Group-index sum rule for thermo-optic confinement factors

Dear colleague,

The thermo-optic response of a waveguide mode and its group index are governed by the same overlap integrals. If Γ_i measures how strongly the index of region i acts on the effective index, then

Σ_i Γ_i n_g,i = n_g.

Here n_g is the group index of the mode and n_g,i that of the material in region i. Below I derive this from Maxwell's equations, use it for the thermal drift of a resonator, and show with a slab that Γ of the core can exceed 1.

1. Premises and conventions

The guide is uniform along z. Its cross-section consists of regions i with fixed boundaries. Each region is isotropic, non-magnetic and lossless, with a real index n_i(ω,T) that is uniform within the region. Temperature acts through these indices alone; dimensions stay fixed. The mode is bound, so its fields decay to zero far from the core, and it can be followed smoothly when ω or T changes.

Physical fields are the real parts of E(x,y) exp(iβz − iωt) and H(x,y) exp(iβz − iωt), with real β. With ε = ε₀n_i² in region i, Maxwell's curl equations read

∇×E = iωμ₀H,  ∇×H = −iωεE.

I write n_eff = cβ/ω and define

n_g = c ∂β/∂ω,  n_g,i = n_i + ω ∂n_i/∂ω,  both at fixed T,
S = ∫ Re(E×H*)_z dA.

The mode carries power forward, so S > 0. For a slab, dA stands for dx per unit width, and the fields do not depend on y.

2. One identity for both kinds of change

Take two modes, 1 and 2, belonging to slightly different frequencies and temperatures. The rule ∇·(A×B) = B·(∇×A) − A·(∇×B) and the curl equations give

∇·(E₁*×H₂) = −iω₁μ₀ H₁*·H₂ + iω₂ε₂ E₁*·E₂,
∇·(E₂×H₁*) = iω₂μ₀ H₁*·H₂ − iω₁ε₁ E₁*·E₂.

Add the two lines and integrate over the cross-section. The transverse part of the divergence integrates to zero: at each interface the normal component of the cross products contains tangential fields, which are continuous, and at infinity the fields vanish. The z-derivative gives a factor i(β₂ − β₁). After division by i,

(β₂ − β₁) ∫ (E₁*×H₂ + E₂×H₁*)_z dA
= ∫ [(ω₂ − ω₁) μ₀ H₁*·H₂ + (ω₂ε₂ − ω₁ε₁) E₁*·E₂] dA.

Now let mode 2 approach mode 1. The integrand on the left becomes E*×H + E×H* = 2 Re(E×H*), so to first order

2S dβ = ∫ [μ₀|H|² dω + |E|² d(ωε)] dA.  (1)

3. Change the temperature at fixed frequency

With dω = 0, d(ωε) = ω dε = 2ωε₀n_i dn_i in region i. Equation (1) becomes

dβ = (ωε₀/S) Σ_i n_i dn_i ∫_i |E|² dA.

Multiplication by c/ω and division by dT give

∂n_eff/∂T = Σ_i Γ_i ∂n_i/∂T,  Γ_i = cε₀n_i ∫_i |E|² dA / S.  (2)

The derivatives are taken at fixed ω. The sum runs over all regions, cladding included. The denominator of Γ_i is a power flow, not an integral of |E|², so nothing in the definition makes the factors add to 1.

4. Change the frequency at fixed temperature

In region i,

∂(ωε)/∂ω = ε₀(n_i² + 2ωn_i ∂n_i/∂ω) = ε₀(2n_i n_g,i − n_i²).

Equation (1), divided by dω and multiplied by c/(2S), therefore gives

n_g = (c/2S) [∫ μ₀|H|² dA + Σ_i ε₀(2n_i n_g,i − n_i²) ∫_i |E|² dA].  (3)

The magnetic term can be removed. For a single mode,

∇·(E×H*) = iωμ₀|H|² − iωε|E|².

The product E×H* does not depend on z, because the two phase factors cancel. Integrated over the cross-section, the left side vanishes for the same reasons as in section 2. Hence

∫ μ₀|H|² dA = ∫ ε|E|² dA = Σ_i ε₀n_i² ∫_i |E|² dA.  (4)

Put (4) into (3). The terms in n_i² cancel, and

n_g = (cε₀/S) Σ_i n_i n_g,i ∫_i |E|² dA.

By the definition of Γ_i in (2), this is

Σ_i Γ_i n_g,i = n_g.  (5)

Material dispersion is included in full through n_g,i.

5. What it means for a resonator

Consider a cavity with round-trip length L and total reflection phase φ, both independent of ω and T. Its resonances obey βL + φ = 2πm with integer m, so β stays fixed as the temperature changes:

(n_g/c) dω + (ω/c)(∂n_eff/∂T) dT = 0.

With (2) and (5), the fractional drift is

D = −(1/ω) dω/dT = Σ_i Γ_i ∂n_i/∂T / Σ_i Γ_i n_g,i.  (6)

Set p_i = Γ_i n_g,i/n_g. Then D = Σ_i p_i (∂n_i/∂T)/n_g,i, and (5) says that the p_i add to 1. If all n_g,i are positive, the p_i are non-negative, and D lies between the smallest and the largest of the material ratios (∂n_i/∂T)/n_g,i. The weights that add to 1 are thus the p_i, not the Γ_i.

6. The slab, and a core factor above 1

Let a core of index n₁ fill |x| ≤ a, with cladding of index n₂ < n₁ on both sides. For the TE mode E points along y. The first curl equation gives H_x = −βE/(ωμ₀), so S = (β/ωμ₀) ∫|E|² dx. If f_i is the fraction of ∫|E|² dx in region i, (2) reduces to

Γ_i = n_i f_i/n_eff.  (7)

With k = ω/c, the lowest even mode is cos(κx) in the core and cos(κa) exp[−γ(|x| − a)] outside, where κ² = n₁²k² − β² and γ² = β² − n₂²k². Continuity of E and of H_z, which is proportional to dE/dx, requires κ tan(κa) = γ. Put u = κa, w = γa and V = ka√(n₁² − n₂²). Then w = u tan u and u² + w² = V², which for 0 < u < π/2 combine to

u = V cos u.  (8)

The left side rises and the right side falls on this interval, so there is one root. From it, n_eff² = n₁² − (u/ka)².

For x > 0, and in units of a, the core integral of E² is 1/2 + sin(2u)/(4u). Since cos u = u/V and sin u = w/V, this equals (1 + w/V²)/2. The cladding integral is cos²u/(2w) = u²/(2wV²). Their sum is (1 + 1/w)/2, hence

f₁ = (1 + w/V²)/(1 + 1/w),  f₂ = 1 − f₁.  (9)

Now choose a dispersionless model slab with n₁ = 3n₂ and V = 2π/3. Equation (8) has the root u = π/3, so w = π/√3. The effective index follows from n_eff² = n₁² − (u²/V²)(n₁² − n₂²) = 7n₁²/9, and (9) and (7) give

Γ₁ = 3(4π + 3√3) / [4√7 (π + √3)] = 1.033.

This core factor exceeds 1. The sum rule shows what that demands: for two regions with n_g,1 > 0, Γ₁ > 1 holds exactly when n_g − Γ₂n_g,2 > n_g,1. If n_g,2 is positive as well, the group index of the mode must therefore exceed that of the core material. In this slab n_g/n₁ = Γ₁ + Γ₂/3 = 1.044.

For which values of V does the core factor exceed 1? Plotted against V for the dispersionless slab with n₁ = 3n₂ held fixed, Γ₁ rises above 1 and then falls back towards it, while the field fraction f₁ stays below 1. Wherever Γ₁ exceeds 1, n_g/n₁ does so too, as at the marked value V = 2π/3 of the example.

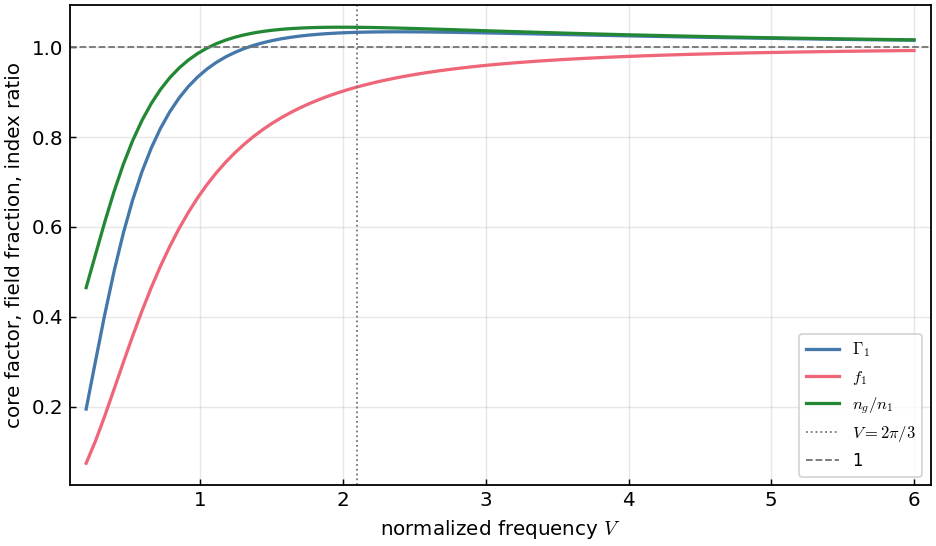

7. Illustration: a thin silicon nitride guide

Model the guide as a slab of thickness 2a = 100 nm between two unbounded oxide claddings, in its lowest TE mode at a vacuum wavelength of 1550 nm. All material parameters are assumed values of the model:

Core: n₁ = 2.0, n_g,1 = 2.05, ∂n₁/∂T = 2.5 × 10⁻⁵ K⁻¹.
Cladding: n₂ = 1.45, n_g,2 = 1.47, ∂n₂/∂T = 10⁻⁵ K⁻¹.

First the mode. Here ka = 0.2027 and V = 0.2792. Equation (8) gives u = 0.2691, hence w = 0.07424 and n_eff = 1.4955. By (9) the core holds a fraction f₁ = 0.1349 of ∫|E|² dx.

Then the factors, from (7):

Γ₁ = 0.1804,  Γ₂ = 0.8387,  Γ₁ + Γ₂ = 1.019.

The core factor is below 1 in this thin guide, yet the sum of the two factors is above 1.

The sum rule (5) gives the group index:

n_g = Γ₁n_g,1 + Γ₂n_g,2 = 0.3699 + 1.233 = 1.6028.

As an independent check, I gave both indices a linear frequency dependence with the stated n_g,i, solved (8) at frequencies slightly above and below the chosen one, and took the difference quotient of ωn_eff. It gives 1.6028.

The thermal response at fixed frequency is, by (2),

∂n_eff/∂T = 1.29 × 10⁻⁵ K⁻¹,

of which the cladding supplies 65.0 %. For a cavity that meets the premises of section 5, (6) gives

D = 8.05 × 10⁻⁶ K⁻¹.

This lies between the material ratios 6.80 × 10⁻⁶ K⁻¹ for the cladding and 1.22 × 10⁻⁵ K⁻¹ for the core, as the weighted average requires. Since dλ/λ = −dω/ω, the resonance wavelength of the model cavity moves by λD = 0.0125 nm per kelvin towards longer wavelengths.